# Hydrogen's continuum polarisability from five box levels

**Exercise.** A ground-state hydrogen atom in a weak static field has polarisability $\alpha=9/2$ a.u. Its nonrelativistic p states were calculated on a radial grid inside a hard-walled sphere of radius $R$. The figure shows what the positive-energy levels up to 0.6 hartree contribute to $\alpha$.

Estimate the percentage of $\alpha$ that the free atom owes to its true continuum, $E>0$. Take the level contributions from the salmon squares only; the black curve may be used near threshold. How much of the lowest square's contribution belongs to the free atom's bound states?

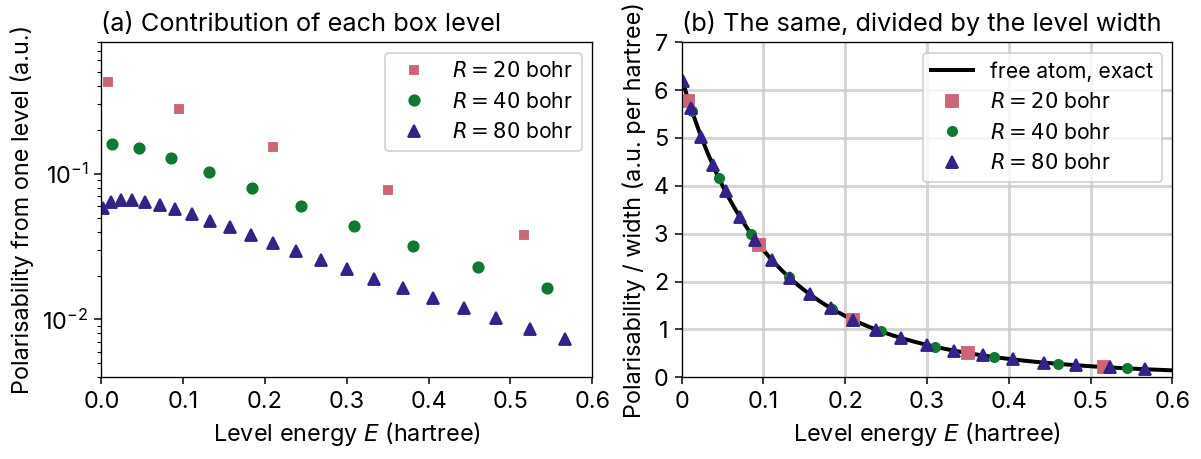

**Solution.** In panel (b), the squares fall on the free-atom curve once divided by their widths. Each box level therefore stands for a slice of the true spectrum, one level spacing wide.

For the lowest square, dividing its height in (a) by its height in (b) gives the width:

$$\frac{0.42}{5.8}\approx0.07\ \text{hartree}.$$

The level lies only about 0.008 hartree above threshold, so its slice extends well below $E=0$. The continuum estimate has three parts.

1. **Above the lowest level.** By the trapezoidal rule in level number, count half of the first square and all of the others:
$$0.21+0.28+0.15+0.08+0.04=0.76\ \text{a.u.}$$

2. **From threshold to the lowest level.** The black curve is about 6 a.u. per hartree high here, which adds $6\times0.008\approx0.05$ a.u.

3. **Beyond the plotted range.** The last two squares differ by a factor of about two. If that ratio continues, the missing levels add $0.04\,(\tfrac12+\tfrac14+\dots)=0.04$ a.u.

Together,

$$\alpha_{\rm c}\approx0.85\ \text{a.u.},\qquad \frac{\alpha_{\rm c}}{\alpha}\approx\frac{0.85}{4.5}\approx19\,\%.$$

The closed-form continuum strength, integrated numerically, gives 0.837 a.u., or 18.6%.

Of the lowest square's 0.42 a.u., the lower half-slice holds 0.21, and 0.05 of that lies above threshold. The remaining **0.16 a.u. belongs to bound states**, although the box level itself has positive energy. The sign of a pseudostate's energy does not settle which part of the spectrum it represents.